# Two-sphere spanning probability in continuum percolation

## Statement

An oxide film fills $0\le z\le t$ and has area $A$. Defects are spheres of radius $r$ whose centres form a Poisson process of density $N$ inside the film. Two spheres are connected when their centres are closer than $2r$, and a sphere touches an electrode when its centre lies within $r$ of that interface. The film is periodic in the lateral directions, with a period larger than $4r$.

A *two-sphere bridge* is a connected pair of which one sphere touches the lower electrode and the other the upper one. For $3r\le t<4r$, with $d=4r-t$, the mean number of such bridges is

$$M_2=A N^2 I(d),\qquad I(d)=\pi\left(\frac{2rd^3}{3}-\frac{d^4}{12}\right).$$

Three consequences are proved below.

- The probability $P_2$ of at least one two-sphere bridge satisfies $P_2/M_2\to1$ as $N\to0$.
- The low-percentile slope of the spanning distribution against $\ln N$ is two.
- At any fixed $N>0$, three-sphere chains outnumber two-sphere bridges before $t$ reaches $4r$.

The centres with $z<r$ form the lower zone, and those with $z>t-r$ the upper zone. Since $t>2r$, the zones are disjoint and no single sphere spans the film.

## First derivation: caps above a lower sphere

Fix a lower centre at height $z_1$. Its partners lie in the ball of radius $2r$ around it, above the plane $z=t-r$. The top of this ball is at $z_1+2r\le3r\le t$, so the upper interface does not cut it. The partners therefore fill a spherical cap of height

$$c=z_1+2r-(t-r)=z_1-(r-d),$$

provided $c>0$.

At a distance $x$ below the top of the ball, the cross-section has area $\pi[4r^2-(2r-x)^2]=\pi(4rx-x^2)$. The cap volume is

$$V(c)=\pi\int_0^c(4rx-x^2)\,dx=\pi\left(2rc^2-\frac{c^3}{3}\right).$$

Counts in disjoint zones of a Poisson process are independent. Given the lower centre, the mean number of partners is thus $NV(c)$. The mean number of lower centres between $z_1$ and $z_1+dz_1$ is $NA\,dz_1$. As $z_1$ runs from $r-d\ge0$ to $r$, $c$ runs from 0 to $d$, so

$$M_2=AN^2\int_0^d V(c)\,dc=AN^2\pi\left(\frac{2rd^3}{3}-\frac{d^4}{12}\right).$$

## Second derivation: placing a rigid pair

Let the film hold $n$ centres. Given $n$, they are independent and uniform in the volume $At$. Take an ordered pair and describe it by the position of its first centre and by the separation vector, of length $\rho<2r$ and polar cosine $\mu$. The vertical separation is $s=\rho\mu$.

For the first centre to be lower and the second upper, the first height must satisfy $t-r-s<z_1<r$. The other limits, $z_1\ge0$ and $z_1+s\le t$, add nothing, because $s<2r\le t-r$. The allowed length is $s-h$ with $h=t-2r=2r-d$, and it is zero for $s\le h$. The probability that the ordered pair is a bridge is therefore $AG/(At)^2$, where

$$G=2\pi\int_h^{2r}\rho^2\,d\rho\int_{h/\rho}^1(\rho\mu-h)\,d\mu .$$

The inner integral is $(\rho-h)^2/(2\rho)$. With $\rho=h+x$,

$$G=\pi\int_0^d(h+x)x^2\,dx=\pi\left(\frac{hd^3}{3}+\frac{d^4}{4}\right).$$

Inserting $h=2r-d$ gives

$$G=\pi\left(\frac{2rd^3}{3}-\frac{d^4}{3}+\frac{d^4}{4}\right)=I(d).$$

Each bridge has one ordering with the lower sphere first, so the mean for given $n$ is $n(n-1)AI/(At)^2$. For a Poisson number of mean $m=NAt$,

$$\langle n(n-1)\rangle=\sum_{n\ge2}\frac{m^n e^{-m}}{(n-2)!}=m^2 .$$

Hence $M_2=(NAt)^2AI/(At)^2=AN^2I(d)$.

## What each route assumes

**Caps.** This route uses the independence of the Poisson counts in the two zones. The condition $t\ge3r$ keeps the cap whole and keeps its starting height $r-d$ inside the film.

**Rigid pair.** This route uses independent, uniform centres at given $n$, and then the second factorial moment of the Poisson law. For a fixed number of spheres, its result holds with $N^2$ replaced by $n(n-1)/(At)^2$. The condition $t\ge3r$ enters through the allowed length $s-h$.

Both routes assume equal radii, centres confined to the film, and lateral periodicity.

## From the mean to the probability and its slope

The probability of at least one bridge cannot exceed the mean number, so $P_2\le M_2$. By the Bonferroni inequality, $P_2$ is at least $M_2$ minus the mean number of unordered pairs of bridges. Pairs without a common sphere contribute $M_2^2/2$. Pairs with a common lower sphere contribute $\tfrac12AN^3\int_0^dV^2dc$, and those with a common upper sphere contribute the same by reflection. Since $V$ increases with $c$, $\int_0^dV^2dc\le V(d)I(d)$, and

$$0\le1-\frac{P_2}{M_2}\le\frac{M_2}{2}+NV(d).$$

The right side vanishes as $N\to0$.

Let $P$ be the probability of spanning by a chain of any length. Spanning without a two-sphere bridge needs at least three spheres in the film, which has probability at most $(NAt)^3/6$. Thus $P_2\le P\le P_2+(NAt)^3/6$, and $P/(AIN^2)\to1$ at fixed $A$ and $d>0$. It follows that

$$\ln[-\ln(1-P)]-\left[2\ln N+\ln(AI)\right]\to0,$$

which is a line of slope two against $\ln N$.

## Three-sphere chains near $t=4r$

Count triples that span although no two of their spheres do. Such a triple has one lower, one upper and one middle sphere, the last with $r<z<t-r$. A third sphere in either end zone would leave a two-sphere bridge within the triple. The middle sphere is connected to both ends, and the ends are not connected to each other.

For a middle centre at $z=r\zeta$, the part of its ball of radius $2r$ in the lower zone has volume

$$L(z)=\pi r^3\begin{cases}\dfrac{11}{3}+\zeta-\zeta^2,&1\le\zeta\le2,\\ 2(3-\zeta)^2-\dfrac{(3-\zeta)^3}{3},&2\le\zeta\le3.\end{cases}$$

These follow from integrating $\pi(4r^2-s^2)$ over the vertical distance $s$, from $z-r$ to the smaller of $z$ and $2r$. By reflection, the volume in the upper zone is $L(t-z)$. The mean number of triples is

$$M_3=AN^3(J-J'),\qquad J=\int_r^{t-r}L(z)L(t-z)\,dz,$$

where $J'$ removes triples whose ends are connected. In those, the middle centre lies in the upper half of the ball around the lower centre, so $0\le J'\le\frac{16}{3}\pi r^3I$.

As $d\to0$, $I$ and $J'$ vanish. With $p=3-\zeta$ and the symmetry about mid-film,

$$J\to2\pi^2r^7\int_0^1\left(2p^2-\frac{p^3}{3}\right)\left(\frac{11}{3}-p-p^2\right)dp=\frac{49\pi^2r^7}{18}.$$

Hence $M_3/M_2=N(J-J')/I\to\infty$ at fixed $N>0$, and $M_3$ exceeds $M_2$ before $t=4r$. At fixed $t<4r$, the two means are equal at a density $N_\times$ with

$$\frac{I}{J}\le N_\times\le\frac{I}{J-\frac{16}{3}\pi r^3I},$$

provided the last denominator is positive.

## Model oxide film

Take a film of thickness $t=$ 1.9 nm and an assumed sphere radius $r=$ 0.5 nm. Then $d=$ 0.100 nm and $I=$ 0.00102 nm$^4$.

For an assumed square of side 100 nm and an assumed density of 10¹⁸ cm$^{-3}$, $M_2=$ 1.02 × 10⁻⁵. The probability $P_2$ lies below this mean by a fraction of at most 3.5 × 10⁻⁵.

The three-sphere integral is $J=$ 0.306 nm$^7$, which places $N_\times$ between 3.33 × 10¹⁸ and 3.35 × 10¹⁸ cm$^{-3}$. At the assumed density, two-sphere bridges outnumber the three-sphere chains in the mean. At ten times that density, the three-sphere chains outnumber the bridges, although $t$ is still below $4r$.

Film thickness $t$ runs from $3r$ to just below $4r$ in the plot of the two bounds on $N_\times$, with $r=$ 0.5 nm held fixed. Two-sphere bridges are the more numerous in the mean below the lower bound, and three-sphere chains above the upper one. Both bounds fall steeply as $t$ approaches $4r$ and cross the assumed density of 10¹⁸ cm$^{-3}$ before $t$ gets there.

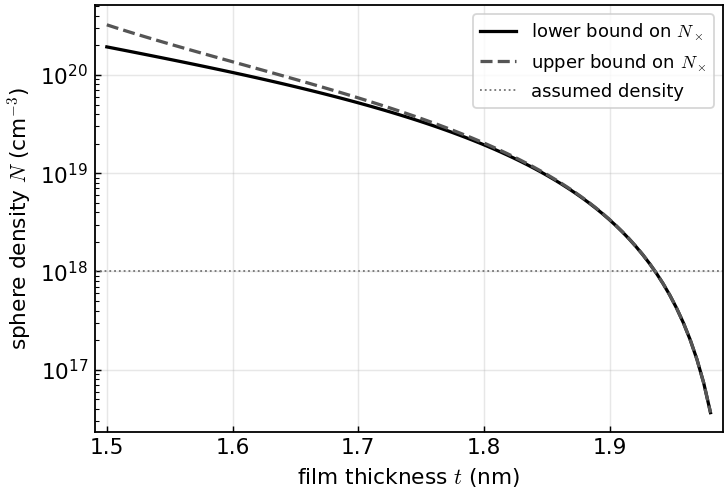

